Substrate collection by a wire in an array: response to supply, pitch, lattice, temperature and radius

RESULT

A wire of radius R stands at the centre of a circular substrate cell of radius C. Indium adatoms arrive at the rate J per unit area, diffuse over the distance s = √(Dτ), where D is their diffusivity and τ their lifetime against desorption, and vanish into the wire when they reach its foot. With a = R/s and b = C/s, the substrate feeds the wire

Q = 2πRJs·g, g = A/B, (1)

A = K₁(a)I₁(b) − I₁(a)K₁(b), B = K₀(a)I₁(b) + I₀(a)K₁(b),

in atoms per time. Iₙ and Kₙ are the modified Bessel functions. For s → ∞ at fixed R and C, Q tends to π(C² − R²)J.

Four laws give the response of Q to one parameter at a time, the others being held fixed.

Supply: Q is proportional to J. (2)

Cell radius: ∂Q/∂C = 2πCJ·u_C², with u_C = 1/(bB) and 0 < u_C < 1. (3)

Wire radius: ∂Q/∂R = 2πRJ(g² − 1). (4)

Diffusion length: Q rises with s, while Q/s² falls with s. (5)

Let e_X = ∂ln Q/∂ln X be the exponent of Q in the parameter X. Then

e_R = a(g² − 1)/g, e_C = b²u_C²/(ag), e_s = 2 − e_R − e_C. (6)

Premises: steady state; uniform J; first-order loss with one lifetime τ; D independent of density; no nucleation on the substrate; zero adatom density at the foot of the wire; no net flow across the cell edge. Each hexagonal cell of the array is replaced by a circle of equal area. Q counts the substrate's contribution; atoms that land on the wire itself are outside it.

QUESTION

A model array of gold-seeded InP wires has hexagonal order and a pitch p = 500 nm. The wire with its seed is taken as a perfect sink for indium. The assumed parameters are R = 25 nm, s = 500 nm and J = 1 nm⁻² s⁻¹. The growth temperature is 700 K. How does the substrate feed of one wire respond when one of the following changes is made?

(a) J is doubled.
(b) The pitch is raised to 1000 nm.
(c) The hexagonal array is replaced by a square one of the original pitch.
(d) The temperature is raised by 20 K at fixed J.
(e) The wire radius is raised to 50 nm.
(f) The wire radius is raised to 150 nm.

For (d), D ∝ exp(−E_hop/k_BT) and τ ∝ exp(E_des/k_BT) with constant prefactors, and the difference E_des − E_hop has the assumed value 1.0 eV. All numbers below belong to this model.

STARTING POINT

A hexagonal array has the area (√3/2)p² per wire. Equating this to πC² gives C = p√(√3/(2π)) = 263 nm. Equation (1) then gives g = 2.24 and Q = 1.76 × 10⁵ s⁻¹. Full collection would give π(C² − R²)J = 2.15 × 10⁵ s⁻¹, so the wire receives the fraction 0.818 of the atoms that arrive on its cell.

The exponents are e_R = 0.0894, e_C = 1.55 and e_s = 0.360. Of the three lengths, the cell radius has the strongest influence on Q at this point, and the wire radius the weakest.

PREDICTION BY REASONING

(a) Supply. The diffusion problem is linear in J. Doubling J doubles the adatom density everywhere and hence the flow into the wire. The factor is 2.

(b) Pitch. A wider cell adds substrate at its rim, and part of what lands there reaches the wire, so Q rises. The area per wire grows fourfold. Since g > 1 at the start, e_R is positive; e_s is positive by (5); hence e_C = 2 − e_R − e_s is below 2. Widening the cell raises g further, so this holds along the whole change. Q therefore grows by a factor between 1 and 4. Each wire gains, but the feed summed over all wires on a unit area of substrate falls.

(c) Lattice. At equal pitch a square array has the area p² per wire, larger than the hexagonal value by the factor 2/√3. The argument of (b) applies again: Q rises, by a factor between 1 and 2/√3 = 1.15.

(d) Temperature. The diffusion length varies as exp[(E_des − E_hop)/(2k_BT)]. Because the difference is positive, heating shortens the lifetime by a larger factor than it raises the diffusivity. Thus s falls, and Q falls with it. By (5) the loss is bounded: Q falls by less than s² does.

(e) Radius, moderate change. Two effects compete. Thickening by dR covers a ring whose atoms were all collected, which costs 2πRJ dR. It also brings the sink nearer to the remaining substrate, which gains 2πRJg² dR. The gain prevails as long as g > 1, so Q rises at first. It stops rising at the radius R* where g = 1. Since Q cannot exceed π(C² − R²)J, g is below (C² − R²)/(2Rs), and therefore R* < √(s² + C²) − s = 64.7 nm. The new radius lies below this bound. That makes a rise plausible, but does not yet prove it. The size is limited in any case: full collection at the new radius would correspond to the factor 1.19.

(f) Radius, large change. The new radius lies beyond the bound on R*, so the last part of the thickening lowers Q. The net sign follows from the area alone. Full collection from the remaining ring would give 0.831 of the original feed, which is less than 1. Q must fall at least to this fraction.

PREDICTION BY CALCULATION

Each factor is the new Q divided by the original Q, both from (1).

(a) J doubled: factor 2.

(b) Pitch 1000 nm: C = 525 nm, factor 2.20. Per unit area of substrate the factor is 0.551.

(c) Square array: C = 282 nm, factor 1.115. The starting exponent e_C, carried unchanged over the step, gives 1.118.

(d) Temperature 720 K: s = 397 nm, factor 0.9051. The bound from (5) is (new s/old s)² = 0.631, and the starting exponent e_s gives 0.9204.

(e) Radius 50 nm: factor 1.048. The condition g = 1 gives R* = 58.7 nm, so the whole change lies on the rising side.

(f) Radius 150 nm: factor 0.8125. The change passes the maximum at R* and ends below the starting feed.

The calculation confirms every sign and bound found by reasoning, and it settles the sign in (e).

As the wire thickens, its substrate feed climbs to a broad maximum at R* and then falls, staying below full collection throughout. The curves show Q from (1) and the full-collection limit π(C² − R²)J, both divided by the original Q, against R at fixed C = 263 nm and s = 500 nm. The points mark the starting wire and the changes (e) and (f), which end on opposite sides of the maximum.

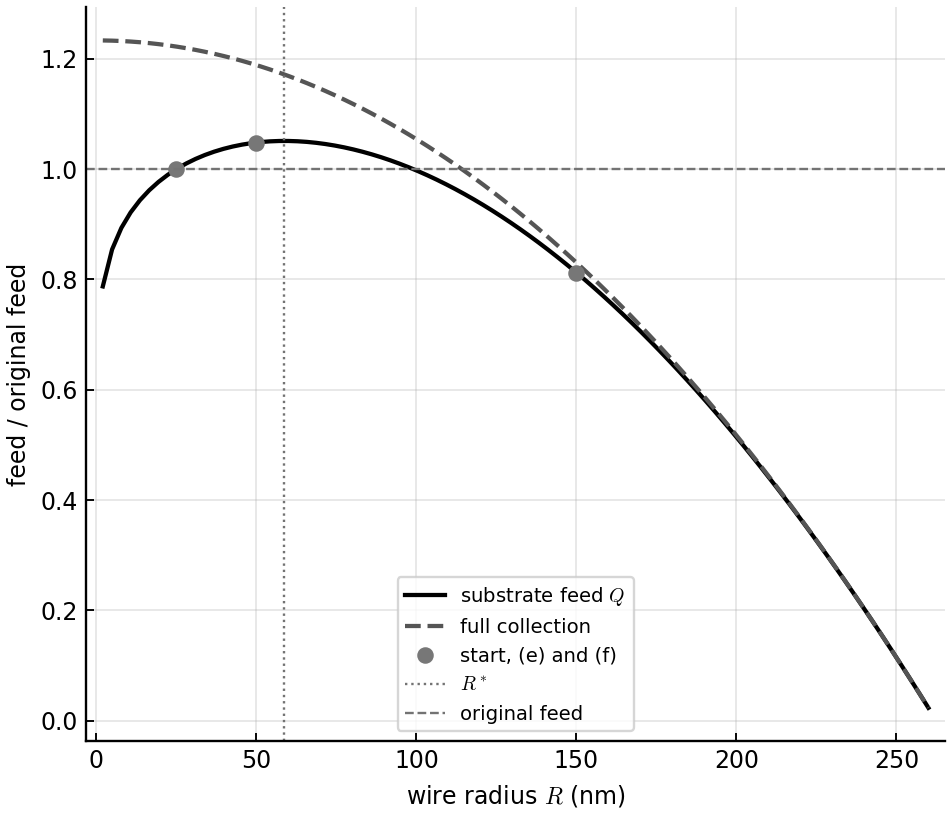

PROOF OF THE COLLECTION FORMULA

The adatom density n(r) obeys

D(n″ + n′/r) − n/τ + J = 0, n(R) = 0, n′(C) = 0.

Put n = Jτ(1 − u). Then

s²(u″ + u′/r) = u, u(R) = 1, u′(C) = 0. (7)

The solution is

u(r) = [K₀(r/s)I₁(b) + I₀(r/s)K₁(b)]/B. (8)

At r = R the bracket equals B. At r = C its derivative vanishes because K₀′ = −K₁ and I₀′ = I₁. The same derivatives give u′(R) = −g/s. The inward flow at the foot is

Q = 2πRD·n′(R) = −2πRJs²·u′(R) = 2πRJs·g,

which is (1). Law (2) follows because g does not contain J.

Integrating (7) over the cell gives Q = J∫u·2πr dr from R to C. At each place Ju is thus the arrival rate less the local desorption rate. Equation (8) shows u > 0. Integrating (7) from r to C gives ru′(r) = −(1/s²)∫u·r′dr′ < 0 for r < C, so u decreases outward from 1. Hence Q < π(C² − R²)J.

For s → ∞, I₁(x) → x/2, K₁(x) → 1/x and I₀(x) → 1 in leading order, while K₀(a)I₁(b) vanishes. Then A → (C² − R²)/(2RC) and B → s/C in leading order, and (1) gives the limit π(C² − R²)J.

PROOF OF THE RESPONSE LAWS

Cell radius. At r = C the bracket in (8) equals 1/b, by the identity I₀(x)K₁(x) + I₁(x)K₀(x) = 1/x. Thus u(C) = 1/(bB) = u_C. Now differentiate g by b, using I₁′ = I₀ − I₁/x and K₁′ = −K₀ − K₁/x. The terms with 1/b cancel in the quotient rule, and

B²·∂g/∂b = [K₁(a)I₀(b) + I₁(a)K₀(b)]B − A[K₀(a)I₀(b) − I₀(a)K₀(b)]
= [I₀(a)K₁(a) + I₁(a)K₀(a)]·[I₀(b)K₁(b) + I₁(b)K₀(b)] = 1/(ab).

So g rises with C, and ∂Q/∂C = 2πRJ/(abB²) = 2πCJ·u_C², which is (3).

Wire radius. Let w(r) be the bracket in (8). It does not depend on R, and g(R) = −s·w′(R)/w(R). With w″ = w/s² − w′/r,

∂g/∂R = (g² − 1)/s − g/R.

Therefore ∂(Rg)/∂R = R(g² − 1)/s. Multiplication by 2πJs gives (4).

Where g = 1, ∂g/∂R = −1/R. Hence g can cross 1 only downward as R grows. Since g → ∞ for R → 0 and g = 0 at R = C, there is exactly one crossing R*, and Q has its maximum there.

Diffusion length. For functions v with v(R) = 1 define

E[v] = ∫(s²v′² + v²)·2πr dr, from R to C.

Write v = u + h with h(R) = 0. Integration by parts and (7) remove the cross term, so E[v] = E[u] + ∫(s²h′² + h²)·2πr dr ≥ E[u]. The same integration gives E[u] = −2πRs²u′(R) = Q/J. Thus Q/J is the minimum of E.

Take s₂ > s₁ with minimisers u₂ and u₁. Since u₂ is not constant, its E is larger at s₂ than at s₁, and the latter is at least the minimum at s₁. So Q rises with s. Likewise, Q/(Js²) is the minimum of ∫(v′² + v²/s²)·2πr dr. Inserting u₁ at s₂ gives less than the minimum at s₁, so Q/s² falls with s. This proves (5), and with it 0 < e_s < 2 wherever the exponent is strictly between its bounds; positivity follows also from ∂(Q/J)/∂(s²) = ∫u′²·2πr dr > 0, the first-order change of E at its minimum.

Exponents. Equations (3) and (4), multiplied by C/Q and R/Q, give e_C and e_R. Because Q = 2πJs²·a·g(a, b), multiplying R, C and s by a common factor λ multiplies Q by λ². Euler's theorem for homogeneous functions then gives e_R + e_C + e_s = 2, which completes (6).